# The frozen-phonon average as elastic plus thermal diffuse intensity

## Premises and conventions

I want the diffraction pattern of a fast electron that has crossed a vibrating crystal, with the lattice treated as a quantum system. The beam runs along $z$, and $\mathbf r=(\boldsymbol\rho,z)$. The electron has speed $v$, Lorentz factor $\gamma$ and wavelength $\lambda=h/(\gamma m_e v)$. Wave vectors are spatial frequencies, without a factor $2\pi$, and Fourier transforms carry the kernel $e^{-2\pi i\mathbf k\cdot\boldsymbol\rho}$, with the same sign in three dimensions. A transverse wave vector $\mathbf k$ corresponds to the paraxial angle $\boldsymbol\theta=\lambda\mathbf k$, so $d\Omega=\lambda^2d^2k$.

The symbol $u$ stands for the set of all displacements $\mathbf u_j$ of the atoms from their sites $\mathbf R_j$. The lattice Hamiltonian $H_L$ has a complete orthonormal set of eigenfunctions $\chi_n(u)$ with energies $E_n$. My premises are these:

1. The electron couples to the lattice through a real potential energy $U(\mathbf r,u)$. I leave out spin and electronic excitations, and relativity enters through the mass $\gamma m_e$.
2. Propagation is paraxial: I drop the second $z$ derivative of the wave's envelope.
3. Phonon energies are dropped from the propagation.
4. The lattice starts in state $n$ with probability $p_n\propto e^{-E_n/k_BT}$, independently of the incident electron, whose transverse amplitude is $A(\mathbf k)$ with $\int|A|^2d^2k=1$.
5. The detector records $\mathbf k$, but neither the energy loss nor the final lattice state.

## Step 1: the displacements become parameters

For initial lattice state $n$, the joint wave function $\Phi(\mathbf r,u)$ has total energy equal to the electron's energy plus $E_n$. By premise 1 it obeys

$$\Big[-\frac{\hbar^2\nabla^2}{2\gamma m_e}+U(\mathbf r,u)+H_L-E_n\Big]\Phi=\frac{h^2}{2\gamma m_e\lambda^2}\,\Phi .$$

I put $\Phi=e^{2\pi iz/\lambda}\Psi$. Differentiating the exponential twice gives a term that cancels the right-hand side, the cross derivative gives $-i\hbar v\,\partial_z\Psi$, and premise 2 removes $\partial_z^2\Psi$. This leaves

$$i\hbar v\,\partial_z\Psi=\Big[-\frac{\hbar^2\nabla_\rho^2}{2\gamma m_e}+U(\mathbf r,u)+H_L-E_n\Big]\Psi . \tag{1}$$

Acting alone over a thickness $t$, the term $H_L-E_n$ would give the component in lattice state $n'$ the phase $-(E_{n'}-E_n)t/\hbar v$. For one phonon of angular frequency $\omega$ this has magnitude $\omega t/v$. Premise 3 deletes that term.

The remaining operator contains no derivative with respect to $u$, so it commutes with multiplication by $\chi_n(u)$. The incident wave is the product of the electron wave and $\chi_n$. The solution is therefore $\Psi=\psi(\mathbf r,u)\chi_n(u)$, where

$$i\hbar v\,\partial_z\psi=\Big[-\frac{\hbar^2\nabla_\rho^2}{2\gamma m_e}+U(\mathbf r,u)\Big]\psi . \tag{2}$$

Equation (2) describes an electron in a static crystal with the atoms held at $u$, and its solution is the same for all $n$. I write $\psi(\mathbf k,u)$ for the transverse Fourier transform of this solution beyond the crystal, with the phase of free propagation removed.

## Step 2: the sum over final lattice states

Projecting the outgoing joint wave on $\chi_{n'}$ gives the amplitude for finding the electron at $\mathbf k$ and the lattice in $n'$:

$$a_{n'n}(\mathbf k)=\int du\,\chi_{n'}^*(u)\,\psi(\mathbf k,u)\,\chi_n(u).$$

Different final states are orthogonal, so by premise 5 their probabilities add. By premise 4 the initial states are weighted with $p_n$:

$$I(\mathbf k)=\sum_n p_n\sum_{n'}|a_{n'n}(\mathbf k)|^2 .$$

I write the squared modulus as a double integral over $u$ and $u'$ and use completeness, $\sum_{n'}\chi_{n'}^*(u)\chi_{n'}(u')=\delta(u-u')$. The delta function removes one integral:

$$\sum_{n'}|a_{n'n}|^2=\int du\,|\chi_n(u)|^2\,|\psi(\mathbf k,u)|^2 .$$

The thermal distribution of the displacements is $P(u)=\sum_np_n|\chi_n(u)|^2$, which is non-negative and integrates to one. With angle brackets for the average over $P$,

$$\boxed{I(\mathbf k)=\int du\,P(u)\,|\psi(\mathbf k,u)|^2=\big\langle|\psi(\mathbf k,u)|^2\big\rangle} \tag{3}$$

This is the frozen-phonon average. I have made no expansion in $U$ and no harmonic approximation, so under premises 1 to 5 it includes multiple scattering and the exchange of any number of phonons.

## Step 3: mean and variance

I split $\psi=\langle\psi\rangle+\delta\psi$. Since $\langle\delta\psi\rangle=0$, the cross terms in (3) vanish, and

$$\boxed{I=I_{\rm el}+I_{\rm d},\qquad I_{\rm el}=|\langle\psi\rangle|^2,\qquad I_{\rm d}=\langle|\delta\psi|^2\rangle=\langle|\psi|^2\rangle-|\langle\psi\rangle|^2} \tag{4}$$

I define the elastic intensity as the coherent part $I_{\rm el}$ and the thermal diffuse intensity as the variance $I_{\rm d}$. To connect these definitions with lattice transitions, I use $\langle\psi\rangle=\sum_np_na_{nn}$, which follows from the definition of $P$. Splitting $a_{nn}$ into its mean and the deviation from it gives

$$\sum_np_n|a_{nn}|^2=I_{\rm el}+\sum_np_n|a_{nn}-\langle\psi\rangle|^2 .$$

Subtracting this from the full sum over $n$ and $n'$, I obtain

$$I_{\rm d}=\sum_np_n\sum_{n'\ne n}|a_{n'n}|^2+\sum_np_n|a_{nn}-\langle\psi\rangle|^2 . \tag{5}$$

The first term contains the events that change the lattice state. The second leaves the state unchanged, but with an amplitude that varies across the thermal ensemble. At $T=0$, with a nondegenerate ground state, the second term vanishes and $I_{\rm el}$ equals the intensity that leaves the lattice unchanged. At $T>0$, $I_{\rm el}$ is a lower bound on that intensity.

Now let the crystal be laterally periodic. A lateral lattice translation relabels the atoms and leaves $P(u)$ unchanged. The linear map from $A$ to $\langle\psi\rangle$ then commutes with these translations, and by Bloch's theorem it connects $\mathbf k'$ to $\mathbf k'+\mathbf g$, with $\mathbf g$ a lateral reciprocal lattice vector. For a convergent beam, $I_{\rm el}$ is thus confined to copies of the aperture disc centred on the $\mathbf g$, and the intensity between the discs belongs to $I_{\rm d}$.

## Step 4: the thermal distribution of an Einstein atom

I add a premise:

6. Each atom is an independent isotropic harmonic oscillator of mass $M$ and angular frequency $\omega$.

One Cartesian component of its displacement is $u_x=\ell(b+b^\dagger)$, with $\ell^2=\hbar/(2M\omega)$ and $[b,b^\dagger]=1$. Because this commutator is a number, the Baker–Campbell–Hausdorff formula gives

$$e^{-iqu_x}=e^{-q^2\ell^2/2}\,e^{-iq\ell b^\dagger}e^{-iq\ell b}.$$

In the expansion of the last two exponentials, terms with unequal powers of $b^\dagger$ and $b$ have no diagonal elements. For the others I use $p_n=(1-y)y^n$, where $y=e^{-\hbar\omega/k_BT}$, and differentiate the geometric series $j$ times:

$$\langle b^{\dagger j}b^j\rangle=(1-y)\sum_{n\ge j}\frac{n!}{(n-j)!}\,y^n=j!\,\bar n^j,\qquad \bar n=\frac{y}{1-y}.$$

Hence

$$\langle e^{-iqu_x}\rangle=e^{-q^2\ell^2/2}\sum_{j\ge0}\frac{(-q^2\ell^2\bar n)^j}{j!}=e^{-q^2\sigma^2/2},$$

$$\sigma^2=\ell^2(2\bar n+1)=\frac{\hbar}{2M\omega}\coth\frac{\hbar\omega}{2k_BT}. \tag{6}$$

This is the characteristic function of a Gaussian of variance $\sigma^2$ per component, zero-point motion included. Multiplying the three components, I find for any three-dimensional vector $\mathbf K$

$$\langle e^{-2\pi i\mathbf K\cdot\mathbf u}\rangle=e^{-2\pi^2\sigma^2K^2}=e^{-Bs^2},\qquad B=8\pi^2\sigma^2,\quad s=\frac K2 . \tag{7}$$

## Step 5: single scattering

My last general premise is:

7. The potential is a sum of identical rigid spherical atomic terms, $U=\sum_jU_a(\mathbf r-\mathbf R_j-\mathbf u_j)$, and I keep $\psi$ to first order in $U$.

After a transverse Fourier transform of (2) and division by $\hbar v$, the kinetic term becomes $\pi\lambda k^2$. I remove it by writing the transform as $e^{-i\pi\lambda k^2z}\phi(\mathbf k,z)$, which gives

$$\partial_z\phi(\mathbf k,z)=-\frac{i}{\hbar v}\int d^2k'\,e^{i\pi\lambda(k^2-k'^2)z}\,\tilde U(\mathbf k-\mathbf k',z)\,\phi(\mathbf k',z).$$

Here $\tilde U$ is the transverse transform of $U$. To first order I replace $\phi$ on the right by $A$. The integral over $z$ then completes a three-dimensional transform of $U$ at

$$\mathbf K=\Big(\mathbf k-\mathbf k',\,-\tfrac12\lambda(k^2-k'^2)\Big). \tag{8}$$

I define the atomic scattering amplitude, with the factor $\gamma$ included, as

$$f(s)=-\frac{\gamma m_e}{2\pi\hbar^2}\int U_a(\mathbf r)\,e^{-2\pi i\mathbf K\cdot\mathbf r}d^3r .$$

It is real because $U_a$ is real and spherical. Since $2\pi\hbar/(\gamma m_ev)=\lambda$, the outgoing wave is

$$\psi(\mathbf k,u)=A(\mathbf k)+i\lambda\int d^2k'\,A(\mathbf k')\,f(s)\sum_je^{-2\pi i\mathbf K\cdot(\mathbf R_j+\mathbf u_j)} . \tag{9}$$

For one atom at the origin I replace the normalised beam by a plane wave of unit amplitude, $A=\delta(\mathbf k')$, so that intensities per solid angle become cross-sections. Away from $\mathbf k=0$ the wave is $i\lambda f e^{-2\pi i\mathbf K\cdot\mathbf u}$. Its squared modulus is $\lambda^2f^2$ for any $\mathbf u$, and by (7) its mean is $i\lambda fe^{-Bs^2}$. With $d\Omega=\lambda^2d^2k$, equation (4) gives the differential cross-sections

$$\boxed{S_{\rm el}=f^2e^{-2Bs^2},\qquad S_{\rm d}=f^2\big(1-e^{-2Bs^2}\big)} \tag{10}$$

Their sum is $f^2$ at any temperature. They are equal at $s_{1/2}=\sqrt{\ln2/(2B)}$, and the diffuse part is the larger beyond that value.

## Step 6: the background under a convergent beam

In (9) the term $A(\mathbf k)$ does not fluctuate, and by premise 6 the atomic terms are independent, so their variances add. Let $\mathbf K'$ and $\mathbf K''$ be the vectors (8) for incident components $\mathbf k'$ and $\mathbf k''$, with half-lengths $s'$ and $s''$. Applying (7) to the product of the two phase factors and to each separately gives

$$I_{\rm d}=\lambda^2\sum_j\iint d^2k'\,d^2k''\,A(\mathbf k')A^*(\mathbf k'')\,f(s')f(s'')\,e^{-2\pi i(\mathbf K'-\mathbf K'')\cdot\mathbf R_j}\,C,$$

$$C=e^{-B|\mathbf K'-\mathbf K''|^2/4}-e^{-B(s'^2+s''^2)} .$$

I take the crystal to be a stack of layers, each a two-dimensional Bravais lattice with $n_L$ atoms per area and lateral offset $\boldsymbol\tau$. Poisson summation over one layer gives

$$\sum_je^{2\pi i(\mathbf k'-\mathbf k'')\cdot\boldsymbol\rho_j}=n_L\sum_{\mathbf g}e^{2\pi i\mathbf g\cdot\boldsymbol\tau}\,\delta(\mathbf k'-\mathbf k''-\mathbf g).$$

Let $|A|$ be uniform on a disc of semi-angle $\alpha$ and zero outside, with $2\alpha/\lambda$ smaller than the shortest nonzero $g$ of a layer. No two points of the disc then differ by a nonzero $\mathbf g$. The surviving term has $\mathbf K'=\mathbf K''$, so $C=1-e^{-2Bs^2}$ and all layers contribute equally. With $N$ atoms per area in the whole stack, the diffuse probability per solid angle, $J=I_{\rm d}/\lambda^2$, is

$$J(\theta)=\frac{N}{\pi\alpha^2}\int_0^\alpha\theta'd\theta'\int_0^{2\pi}d\varphi\;f^2(s)\big(1-e^{-2Bs^2}\big), \tag{11}$$

where $\varphi$ is the angle between $\mathbf k$ and $\mathbf k'$, and (8) gives

$$4\lambda^2s^2=\theta^2+\theta'^2-2\theta\theta'\cos\varphi+\tfrac14(\theta^2-\theta'^2)^2 . \tag{12}$$

Under premises 1 to 7 and this aperture condition, the background is the one-atom diffuse cross-section averaged over the incident disc and multiplied by $N$. It has circular symmetry and does not depend on the phase of $A$, hence neither on probe position nor on defocus.

## Numerical illustration: a model of Si [001]

I take electrons of 200 keV, a semi-angle of 3.0 mrad, a temperature of 300 K, and atoms with $Z=14$ and mass 28.085 amu. Then $\gamma$ = 1.391 and $\lambda$ = 2.51 pm. The results below rest on three assumptions, for the lattice, the vibrations and the potential, and are those of the model.

**Lattice.** I use the diamond structure with an assumed cube edge $a$ = 0.54 nm and a thickness of 4 cells, so $t$ = 2.16 nm. Along [001] each cell holds four layers, each a square lattice of side $a/\sqrt2$. Thus $N=8t/a^3$ = 110 nm⁻², and the shortest nonzero $g$ of a layer is $\sqrt2/a$. The aperture condition becomes $\alpha<\lambda/(\sqrt2a)$ = 3.28 mrad, which the chosen beam satisfies.

**Vibrations.** The compiled Debye temperature of Si is $\Theta_D$ = 645 K (Råsander 2015). I assume an Einstein frequency that reproduces the mean of $\omega^{-2}$ over the Debye spectrum $3\omega^2/\omega_D^3$, where $\hbar\omega_D=k_B\Theta_D$. That mean is $3/\omega_D^2$, so $\omega=\omega_D/\sqrt3$ and $\hbar\omega$ = 32.1 meV. Equations (6) and (7) give $\sigma$ = 6.48 pm and $B$ = 0.332 Å². The one-phonon phase dropped by premise 3 is $\omega t/v$ = 5.1 × 10⁻⁴ rad.

**Potential.** I assume $U_a=-Ze^2e^{-r/R}/(4\pi\varepsilon_0r)$ with screening length $R$ = 0.02 nm. Its transform is $-Ze^2/[\varepsilon_0(4\pi^2K^2+R^{-2})]$, so with the Bohr radius $a_0$,

$$f(s)=\frac{f_0}{1+16\pi^2R^2s^2},\qquad f_0=\frac{2\gamma ZR^2}{a_0},$$

and $f_0$ = 2.94 Å.

In the table, $s$ and the diffuse fraction refer to one atom and the axial ray, $\theta'=0$. The last column is the full disc average (11) for the crystal.

| $\theta$ (mrad) | $s$ (Å⁻¹) | $1-e^{-2Bs^2}$ | $J$ (sr⁻¹) |
|---|---|---|---|
| 0 | 0 | 0 | 0.0110 |
| 10 | 0.199 | 0.0260 | 0.158 |
| 20 | 0.399 | 0.100 | 0.236 |
| 50 | 0.997 | 0.483 | 0.0868 |
| 100 | 2.00 | 0.929 | 0.0129 |

The background at the centre is nonzero because the inclined rays reach $\theta=0$ with $s>0$.

To locate the maximum of $S_{\rm d}$, I set $x=2Bs^2$ and $x_0=\sigma^2/R^2$, so that $S_{\rm d}\propto(1-e^{-x})/(x+x_0)^2$. Its logarithmic derivative vanishes when

$$2(e^x-1)-x=x_0 .$$

The left side rises monotonically from zero, so there is one positive root. For $x_0$ = 0.105 it is $x$ = 0.0957, or $s$ = 0.380 Å⁻¹. For the axial ray, (12) inverts to $\theta^2=2\big(\sqrt{1+4\lambda^2s^2}-1\big)$, which places the maximum at 19.0 mrad. The same relation places $s_{1/2}$ = 1.02 Å⁻¹ at 51.2 mrad. The model's background is therefore a ring-shaped maximum averaged over the incident disc, and beyond 51.2 mrad each atom scatters more of the axial ray diffusely than elastically.

The diffuse part rises to its maximum, crosses the falling elastic part and then approaches their sum $f^2$. The curves are the one-atom cross-sections (10) for the axial ray at 200 keV and 300 K, multiplied by $N$, so the elastic curve leaves out the interference between atoms that confines $I_{\rm el}$ to discs. The points are the tabulated disc averages $J$ at nonzero $\theta$ for $\alpha$ = 3.0 mrad, and they lie close to the axial-ray curve $NS_{\rm d}$.

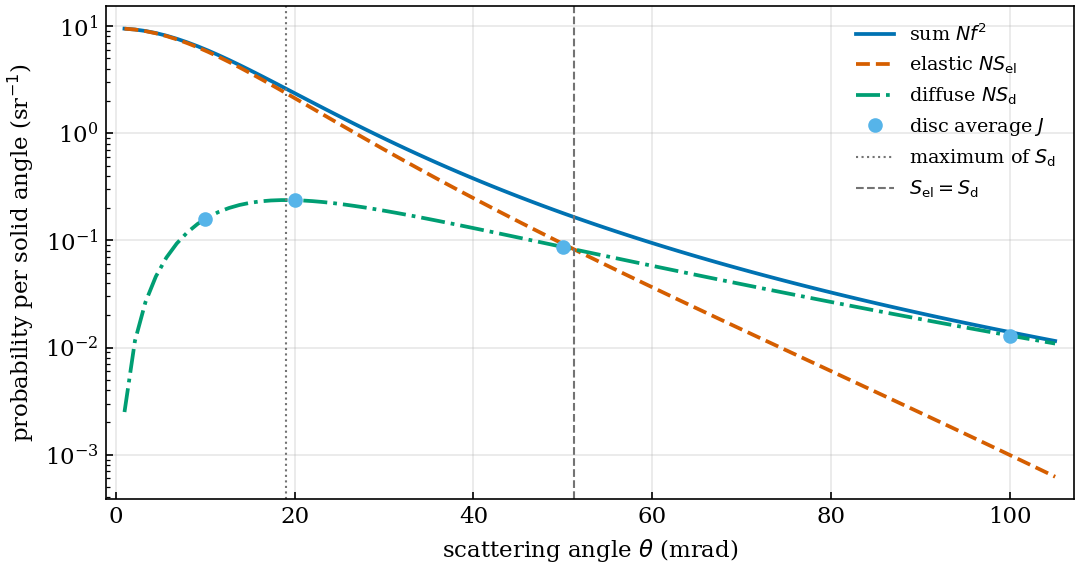

